# The self-correction length of a spalling crack

A crack running beneath a tensile film has one depth at which its tip is free of shear, and a crack displaced from that depth is steered back to it. The comments below find the depth, the steering law and the distance over which a depth error dies out.

**Premises and signs.** A film of thickness $h$ is bonded to a half-space with the same isotropic elastic constants $E$ and $\nu$. The deformation is linear, quasi-static and in plane strain, with $E'=E/(1-\nu^2)$. Before cracking, the film carries a uniform tension $\sigma$ and the substrate is unstressed. A semi-infinite crack runs in the direction $+x$, parallel to the surface, at a depth $z\ge 0$ below the interface. The total spalled thickness is $H=z+h$.

The axis $y$ points from the crack plane toward the free surface, and angles count from $+x$ toward $+y$. At a distance $r$ ahead of the tip, the stress intensity factors are defined by $\sigma_{yy}=K_I/\sqrt{2\pi r}$ and $\sigma_{xy}=K_{II}/\sqrt{2\pi r}$. Forces and moments are per unit width.

## 1. Beside "the film acts as an edge load"

**Problem.** Find the force and moment that load the crack, and the energy release rate $G$. Does a maximum of $G$ select a depth?

**Solution.** The uncracked state puts no traction on the plane $y=0$, so it already satisfies the condition on the crack faces. It violates the condition that the detached layer, far behind the tip, be free of net force and moment. To restore that condition, superpose a compression $\sigma$ on the film's part of a distant cross-section. The resultant pushes toward the tip along the midline of the film, which lies $(H-h)/2$ above the midline of the layer. The force and the moment about the layer's midline are

$$P=\sigma h,\qquad M=\tfrac12\sigma h\,(H-h). \tag{1}$$

A positive $M$ curls the layer away from the substrate. The uncracked state has no singularity, so the stress intensity factors are those of the superposed loads.

Under these loads the layer far behind the tip is a beam with stress $\sigma_{xx}=-P/H-12M(y-H/2)/H^3$. Advancing the tip by unit length translates the field around it and adds unit length of this beam. At fixed load the energy release rate equals the gain in strain energy:

$$G=\int_0^H\frac{\sigma_{xx}^2}{2E'}\,dy=\frac{P^2}{2E'H}+\frac{6M^2}{E'H^3}. \tag{2}$$

With $\eta=h/H$, the loads (1) give

$$G=\frac{\sigma^2h}{2E'}\,\eta\left[1+3(1-\eta)^2\right],\qquad \frac{\partial G}{\partial\eta}=\frac{\sigma^2h}{2E'}\,(2-3\eta)^2. \tag{3}$$

At fixed $h$, therefore, $G$ falls monotonically as the crack goes deeper, and it has no maximum inside the substrate. Irwin's relation $G=(K_I^2+K_{II}^2)/E'$ fixes the length of the vector $(K_I,K_{II})$ and leaves its direction open. The next two problems supply the direction.

## 2. Beside "the free surface couples opening and sliding"

**Problem.** Here and in Problem 3, measure lengths in units of $H$. Let $\boldsymbol\delta=(\delta_y,\delta_x)$ be the displacement just above the plane $y=0$ minus that just below it, and let $\mathbf t=(\sigma_{yy},\sigma_{xy})$ be the traction on that plane. Find $\mathbf t$ for a jump proportional to $e^{-ikx}$.

**Solution.** Take $k>0$ and an Airy stress function $f(y)e^{-ikx}$. The stress amplitudes are $\sigma_{yy}=-k^2f$, $\sigma_{xy}=ikf'$ and $\sigma_{xx}=f''$. The biharmonic equation makes $f$ a combination of $e^{\pm ky}$ and $ye^{\pm ky}$, and continuity of traction makes $f$ and $f'$ continuous at $y=0$.

Both sides have the same elastic constants. By Hooke's law the strain $\varepsilon_{xy}$ is then continuous, while $\varepsilon_{xx}$ and $\partial_y\varepsilon_{xx}$ jump by $[f'']/E'$ and $[f''']/E'$, where $[\cdot]$ denotes the upper value minus the lower. The displacements obey $\partial_xu_x=\varepsilon_{xx}$ and $\partial_x^2u_y=2\partial_x\varepsilon_{xy}-\partial_y\varepsilon_{xx}$, so

$$[f'']=-ikE'\delta_x,\qquad [f''']=k^2E'\delta_y.$$

In an unbounded solid the decaying function with these jumps is

$$f_0=\big(a(1+k|y|)+by\big)e^{-k|y|},\qquad a=\frac{E'\delta_y}{4k},\quad b=\frac{iE'\delta_x}{4}.$$

The free surface requires $f=f'=0$ at $y=1$. Add $f_1=\big(A+B(y-1)\big)e^{k(y-1)}$, which decays with depth and has no jumps. The two surface conditions give

$$A=-\big(a(1+k)+b\big)e^{-k},\qquad B=\big(ak(1+2k)+b(2k-1)\big)e^{-k}.$$

On the crack plane $f_0=a$ and $f_0'=b$, while

$$f_1=-e^{-2k}\big(a(1+2k+2k^2)+2kb\big),\qquad f_1'=-e^{-2k}\big(2k^3a+b(1-2k+2k^2)\big).$$

Insert the sums into the stresses, and obtain negative $k$ by complex conjugation:

$$\mathbf t=-\frac{E'|k|}{4}\,C\,\boldsymbol\delta,\qquad C=\big(1-(1+2k^2)e^{-2|k|}\big)\mathbb 1-2|k|e^{-2|k|}J,\qquad J=\begin{pmatrix}1&ik\\-ik&-1\end{pmatrix}. \tag{4}$$

Here $\mathbb 1$ is the unit matrix. The off-diagonal terms come from $f_1$, that is, from the free surface. Since $J^2=(1+k^2)\mathbb 1$, the eigenvalues of $J$ are $\pm\sqrt{1+k^2}$. With $|k|=\sinh\alpha$, the corresponding eigenvalues of $C$ are

$$c_1=1-e^{-2(\sinh\alpha-\alpha)},\qquad c_2=1-e^{-2(\sinh\alpha+\alpha)}. \tag{5}$$

Both tend to 1 for short waves. For long waves $c_1\simeq|k|^3/3$ and $c_2\simeq4|k|$.

## 3. Beside "the mode angle follows from elasticity"

**Problem.** Put the tip at $x=0$ and use the Wiener–Hopf method to express $K_I$ and $K_{II}$ through $P$ and $M$.

**Solution.** Denote the transform $\int(\cdot)\,e^{ikx}dx$ by a hat. The traction vanishes for $x<0$, so $\hat{\mathbf t}$ is analytic in the upper half of the $k$ plane. The jump vanishes for $x>0$, so $\hat{\boldsymbol\delta}$ is analytic in the lower half. They are linked by (4), whose matrix can be written

$$|k|C=D\,e^{-gJ},\qquad D=|k|\sqrt{c_1c_2},\qquad g=\frac{\ln(c_2/c_1)}{2\sqrt{1+k^2}},$$

as is checked on each eigenvector of $J$.

Cauchy's integral splits an even function $w(k)$ into parts $w_+$ and $w_-$, analytic above and below the real axis. At $k=i\kappa$ with $\kappa>0$,

$$w_+=\frac{\kappa}{\pi}\int_0^\infty\frac{w(q)\,dq}{q^2+\kappa^2}. \tag{6}$$

This operation halves a constant and turns $\ln|k|$ into $\tfrac12\ln\kappa$. Apply it to $g$ and to $\ln D$, so that $g=g_++g_-$ and $D=D_+D_-$. The matrix exponentials commute because both are functions of $J$, and they keep their half-planes of analyticity because $J$ is a polynomial in $k$. Hence

$$D_+^{-1}e^{g_+J}\,\hat{\mathbf t}=-\frac{E'}{4}\,D_-e^{-g_-J}\,\hat{\boldsymbol\delta}.$$

The two sides define one function, analytic apart from a pole at $k=0$, which is admitted because the beam's deflection grows as a power of distance. At infinity $D_+$ grows as $k^{1/2}$, the product $g_+J$ stays bounded, and the tip singularity makes $\hat{\mathbf t}$ fall as $k^{-1/2}$. The function thus vanishes there, and by Liouville's theorem it is a polynomial in $1/k$. Keeping the simple pole, with a constant vector $\mathbf v=(v_y,v_x)$,

$$\hat{\mathbf t}(i\kappa)=\int_0^\infty\mathbf t\,e^{-\kappa x}dx=\frac{D_+}{\kappa}\,e^{-g_+J}\,\mathbf v,\qquad J=\begin{pmatrix}1&-\kappa\\ \kappa&-1\end{pmatrix}. \tag{7}$$

*Small $\kappa$ fixes the loads.* The long-wave forms of $c_1$ and $c_2$, put into (6), give $D_+\simeq(4/3)^{1/4}\kappa^{3/2}$ and $e^{g_+}\simeq(12/\kappa^2)^{1/4}$. To first order the eigenvectors of $J$ are $(1,\kappa/2)$ and $(\kappa/2,1)$, with eigenvalues $+1$ and $-1$. The matrix in (7) multiplies them by $\kappa/\sqrt3$ and by 2. To leading order, therefore,

$$\hat\sigma_{yy}=\kappa\left(v_y/\sqrt3+v_x\right),\qquad \hat\sigma_{xy}=2v_x.$$

Equilibrium of the layer above the crack plane requires

$$\int_0^\infty\sigma_{yy}\,dx=0,\qquad \int_0^\infty\sigma_{xy}\,dx=P,\qquad -\int_0^\infty x\,\sigma_{yy}\,dx=M+\frac P2.$$

A higher pole would give a net transverse force or an unbounded resultant, so it is excluded. Comparison of the leading terms gives $\mathbf v=(\sqrt3\,M,\;P/2)$.

*Large $\kappa$ gives the tip field.* Here $D_+\simeq\kappa^{1/2}$ and $g_+\simeq\varphi/\kappa$, where (6) and $dq=\sqrt{1+q^2}\,d\alpha$ give

$$\varphi=\frac1\pi\int_0^\infty g\,dq=\frac1{2\pi}\int_0^\infty\ln\frac{1-e^{-2(\sinh\alpha+\alpha)}}{1-e^{-2(\sinh\alpha-\alpha)}}\,d\alpha. \tag{8}$$

The diagonal of $g_+J$ vanishes in the limit and its off-diagonal entries tend to $\mp\varphi$, so $e^{-g_+J}$ becomes a rotation. The transform of $K/\sqrt{2\pi x}$ is $K/\sqrt{2\kappa}$. Matching this to (7) and restoring the unit of length,

$$\begin{pmatrix}K_I\\K_{II}\end{pmatrix}=\begin{pmatrix}\cos\varphi&\sin\varphi\\-\sin\varphi&\cos\varphi\end{pmatrix}\begin{pmatrix}\sqrt6\,M/H^{3/2}\\P/\sqrt{2H}\end{pmatrix}. \tag{9}$$

A rotation preserves length, so (9) and Irwin's relation reproduce the energy release rate (2), which was found independently.

Define the mode angle $\omega=\pi/2-\varphi$, so that a pure force gives $K_{II}/K_I=\tan\omega$. Quadrature of (8) gives $\varphi$ = 0.6619 rad and $\omega$ = 52.08°. No elastic constant enters this angle.

## 4. Beside "the crack runs where the shear vanishes"

**Problem.** Find the depth at which $K_{II}=0$, and the energy release rate there.

**Solution.** Insert the loads (1) into (9):

$$K_I=\frac{\sigma h}{\sqrt{2H}}\left[\cos\omega+\sqrt3\,(1-\eta)\sin\omega\right],\qquad K_{II}=\frac{\sigma h}{\sqrt{2H}}\left[\sin\omega-\sqrt3\,(1-\eta)\cos\omega\right]. \tag{10}$$

Force and moment both open the tip, so $K_I>0$ for every $z\ge0$. They shear it in opposite senses. At the interface, where $\eta=1$, the moment is zero and $K_{II}>0$. With increasing depth the lever arm grows, and because $\omega<\pi/3$ the moment's term overtakes the force's term. The two cancel at

$$\eta_*=1-\frac{\tan\omega}{\sqrt3},\qquad H_*=nh,\qquad n=\frac1{\eta_*}. \tag{11}$$

The steady spalled thickness is $n$ = 3.86 film thicknesses, of which $n-1$ = 2.86 are substrate. At this depth the bracket in $K_I$ equals $1/\cos\omega$, so

$$G_*=\frac{\sigma^2h}{2nE'\cos^2\omega}, \tag{12}$$

which is 0.343 times $\sigma^2h/E'$. A shallower crack has $K_{II}>0$ and a deeper one has $K_{II}<0$.

## 5. Beside "the kink angle is $-2K_{II}/K_I$"

**Problem.** Obtain the kink rule and turn it into an equation for the path. Does the rule set the slope of the path or its curvature?

**Solution.** In polar coordinates about the tip, the singular elastic field has the shear stress

$$\sigma_{r\theta}=\frac{\cos(\theta/2)}{2\sqrt{2\pi r}}\left[K_I\sin\theta+K_{II}(3\cos\theta-1)\right].$$

Take as a premise that the crack extends along the forward ray on which this shear vanishes. For $|K_{II}|\ll K_I$ the bracket is $K_I\theta+2K_{II}$ to first order, which gives the kink rule

$$\theta=-\frac{2K_{II}}{K_I}. \tag{13}$$

The factors (10) belong to a straight crack under a uniform film, so a second premise is needed for a path that changes depth. In the **local parallel-crack approximation**, the crack at each instant is replaced by a straight one, parallel to the surface, with its tip at the same point. The film is replaced by a uniform one with the thickness found above the tip. By this premise, the earlier path and the film thickness elsewhere do not enter $K_I$ and $K_{II}$.

The angle in (13) is measured from the crack for which the factors were computed. That is the parallel reference crack, so $\theta$ is measured from the $x$ axis. A path already heading along $\theta$ lies on the shear-free ray and needs no further turn. The rule therefore sets the slope. Since $z$ increases toward $-y$, a small slope obeys $dz/dx=-\theta$, or

$$\frac{dz}{dx}=\frac{2K_{II}}{K_I}. \tag{14}$$

By the signs found in Problem 4, a shallow crack dives and a deep crack rises. Everything that follows rests on the elastic premises, the kink rule and the local parallel-crack approximation, with small slopes.

## 6. Beside "a small depth error decays exponentially"

**Problem.** Define the depth error $\xi=H-H_*=z-(n-1)h$. Find its decay length under a uniform film.

**Solution.** Equation (11) says that $\sqrt3\,(1-\eta)=\tan\omega-\sqrt3\,(\eta-\eta_*)$. Substitution in (10) gives

$$\frac{K_{II}}{K_I}=\frac{\sqrt3\,(\eta-\eta_*)\cos^2\omega}{1-\sqrt3\,(\eta-\eta_*)\sin\omega\cos\omega},\qquad \eta-\eta_*=-\frac{\eta_*\xi}{H_*+\xi}.$$

Multiply numerator and denominator by $H_*+\xi$ and insert the ratio in (14):

$$\frac{dz}{dx}=-\frac{\xi}{\lambda+\mu\xi},\qquad \lambda=\frac{H_*}{2\sqrt3\,\eta_*\cos^2\omega},\qquad \mu=\frac{\lambda}{H_*}+\frac{\tan\omega}{2}. \tag{15}$$

For uniform $h$ we have $dz/dx=d\xi/dx$. To first order in the error, $d\xi/dx=-\xi/\lambda$, and an error $\xi_0$ at $x=0$ decays as

$$\xi=\xi_0\,e^{-x/\lambda}. \tag{16}$$

Using $\sqrt3\,\eta_*=\sqrt3-\tan\omega$, the self-correction length takes the forms

$$\boxed{\lambda=\frac{H_*}{4\cos\omega\,\cos(\omega+\pi/6)}=\frac{n^2h}{2\sqrt3\,\cos^2\omega}} \tag{17}$$

Thus $\lambda$ is **2.95 times the total spalled thickness, or 11.4 film thicknesses**. An error halves in 7.90 film thicknesses and falls to a tenth in 26.2.

The film stress cancels in the ratio $K_{II}/K_I$, and neither a modulus nor a toughness appears in it. These quantities decide whether the crack advances, while the path scales with $h$ alone.

The precision of $\omega$ matters because $\eta_*$ in (11) is a difference of comparable terms. Differentiating the second form of (17) at fixed $h$ gives

$$\frac{d\ln\lambda}{d\omega}=\frac{2n}{\sqrt3\,\cos^2\omega}+2\tan\omega,$$

which amounts to 25 percent per degree.

## 7. Beside "small"

**Problem.** Integrate (15) for a uniform film without linearising it, and find the scale against which the error has to be small.

**Solution.** Separate the variables as $dx=-(\lambda/\xi+\mu)\,d\xi$. The distance needed to reduce the error from $\xi_0$ to $\xi$ is

$$x=\lambda\ln\frac{\xi_0}{\xi}+\mu\,(\xi_0-\xi), \tag{18}$$

with $\mu$ = 3.59. The denominator $\lambda+\mu\xi$ in (15) is a positive multiple of $K_I$, so the error shrinks monotonically. The logarithm diverges as $\xi\to0$, so the path of this model approaches the steady depth without crossing it.

The first term of (18) is the exponential law. The second shifts the distance by less than $\mu|\xi_0|$. It lengthens the return of a crack that is too deep and shortens that of one that is too shallow. The shift is small compared with $\lambda$ when $|\xi_0|\ll\lambda/\mu$, and $\lambda/\mu$ is 0.821 times $H_*$. Since $\mu>1$, the same condition makes the slope small, as (14) requires.

The plot below shows the paths of two cracks that start with the errors $\xi_0=\pm h$ under a uniform film, each from (18) and from the exponential law (16). Both approach the steady depth of 2.86 film thicknesses without crossing it, on the scale of $\lambda$ = 11.4 film thicknesses. With $\mu|\xi_0|/\lambda$ = 0.32, the deep crack returns somewhat later than the exponential predicts and the shallow one somewhat sooner.

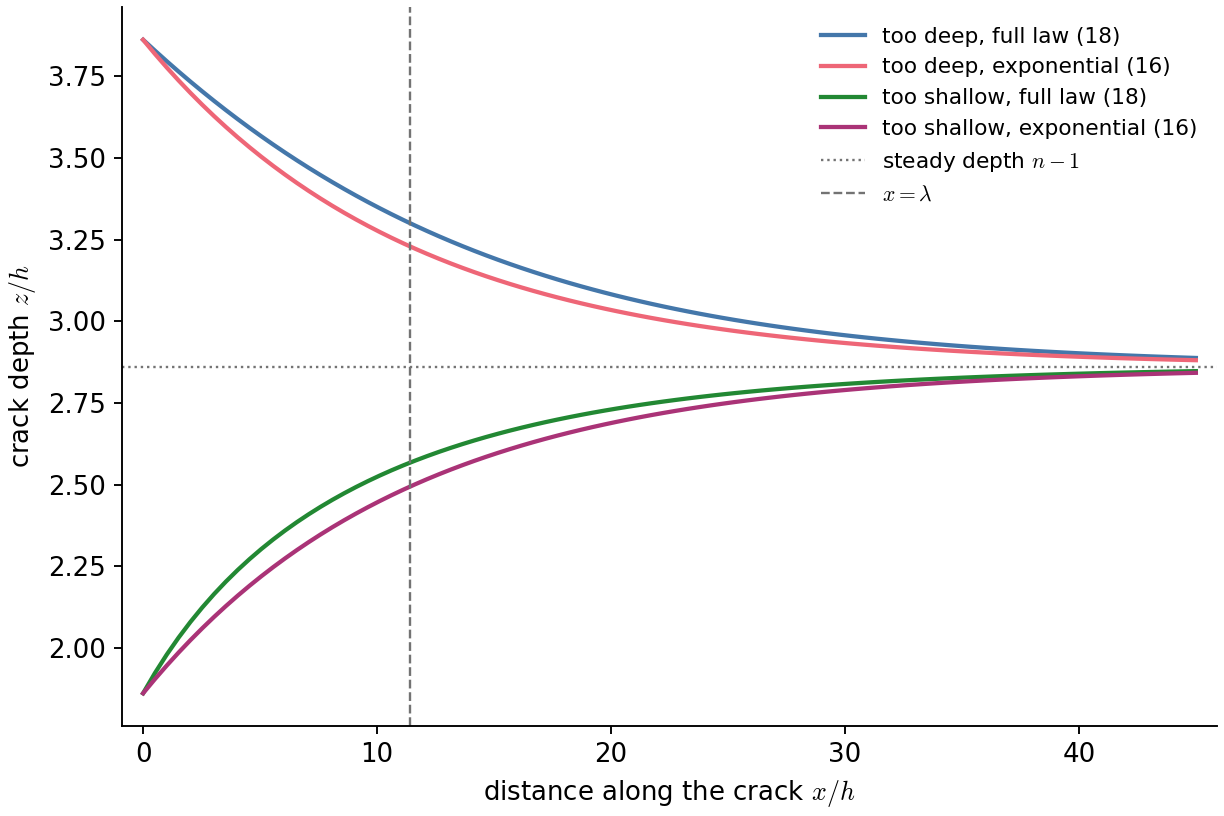

## 8. Beside "the crack follows the film thickness"

**Problem.** The interface is flat and the stress is uniform, but the film thickness $h(x)$ varies slightly about a value $h_0$. Find the path to first order in the variation.

**Solution.** The variable in (14) is $z$, measured from the flat interface. The total thickness $H=z+h(x)$ is measured from the top surface and changes with the film even where the crack runs straight. So we keep $z$ on the left of (15) and put $\xi=z-(n-1)h(x)$ on the right. The error is already of first order, so $\lambda$ may be evaluated at $h_0$:

$$\lambda\frac{dz}{dx}+z=(n-1)\,h(x). \tag{19}$$

With the integrating factor $e^{x/\lambda}$, the solution that stays bounded far behind the tip is

$$z(x)=(n-1)\int_0^\infty h(x-s)\,e^{-s/\lambda}\,\frac{ds}{\lambda}. \tag{20}$$

The depth is $n-1$ times a weighted mean of the film thickness that the tip has already passed, and $\lambda$ is the length of this memory. For a ripple $h=h_0+h_r\cos qx$ with $h_r\ll h_0$, the integral gives

$$z=(n-1)\left[h_0+\frac{h_r\cos\big(qx-\arctan q\lambda\big)}{\sqrt{1+q^2\lambda^2}}\right].$$

A slow variation is copied into the fracture surface with gain $n-1$. The gain is lower by a factor $\sqrt2$ at the wavelength $2\pi\lambda$, which is 71.6 film thicknesses, and it falls further for shorter waves.

## 9. Beside "a step in the stressor leaves a ramp in the glass"

**Problem.** A thick, flat model glass carries a tensile stressor film. Both have the assumed constants $E$ = 70 GPa and $\nu$ = 0.2. The glass has an assumed fracture energy $\Gamma$ = 8 J/m², and the crack advances when $G\ge\Gamma$. The stressor thickness is $h_1$ = 10 µm for $x<0$ and rises by $\Delta h$ = 0.5 µm to $h_2$ at $x=0$, with no change of stress. The crack arrives at its steady depth.

Find (a) the glass thickness removed well before and well beyond the step, (b) the path between them, (c) the distance after which that thickness is within 0.1 µm of its final value, and (d) the least stress that drives the crack along the whole path.

**Solution.** (a) By (11), the glass removed before the step is $z_1=(n-1)h_1$ = 28.62 µm thick. Far beyond it the thickness is $z_2=(n-1)h_2$ = 30.05 µm. The difference is

$$\Delta z=(n-1)\,\Delta h,$$

or 1.43 µm. The total spalled thickness changes by $n\Delta h$ = 1.93 µm, which includes the step in the stressor itself.

(b) At $x=0$ the depth $z$ is continuous. The total thickness $H$ jumps by $\Delta h$, while its steady value jumps by $n\Delta h$. The initial error is the difference, $\xi_0=-\Delta z$. The crack is too shallow for the thicker stressor, so $K_{II}$ is positive and the crack dives.

For $x>0$ the film is uniform, and (17) with $h=h_2$ gives $\lambda$ = 120 µm. The measure of smallness from Problem 7 is $\mu\Delta z/\lambda$ = 0.0430, so we use (16):

$$z(x)=z_1+\Delta z\left(1-e^{-x/\lambda}\right),\qquad x\ge0. \tag{21}$$

The path is steepest at the step. There (21) gives the slope $\Delta z/\lambda$ = 0.0120, and the unlinearised equation (15) gives $\Delta z/(\lambda-\mu\Delta z)$ = 0.0125. The table compares the distances from the two forms.

| Fraction of error left | Glass thickness (µm) | $x$ from (21) (µm) | $x$ from (18) (µm) |
|---|---|---|---|
| 1/2 | 29.33 | 83 | 80 |
| 1/4 | 29.69 | 166 | 162 |
| 1/10 | 29.91 | 276 | 271 |

(c) Call the tolerance $\tau$. Equation (21) meets it at $x=\lambda\ln(\Delta z/\tau)$ = 318 µm. Equation (18) subtracts $\mu(\Delta z-\tau)$ and gives 314 µm. 

(d) Before the step, (12) reaches $\Gamma$ at the stress

$$\sigma_c=\cos\omega\,\sqrt{\frac{2nE'\Gamma}{h_1}},$$

which is 413 MPa for the assumed constants. Beyond the step $h_2>h_1$, and $\eta>\eta_*$ because the crack stays shallower than its new steady depth. By (3) both changes raise $G$, so a stress that brings the crack to the step also carries it past. The stress and the assumed constants do not enter (21): in this model the step of 0.5 µm in the stressor leaves a ramp of height 1.43 µm in the glass, with a decay length of 120 µm.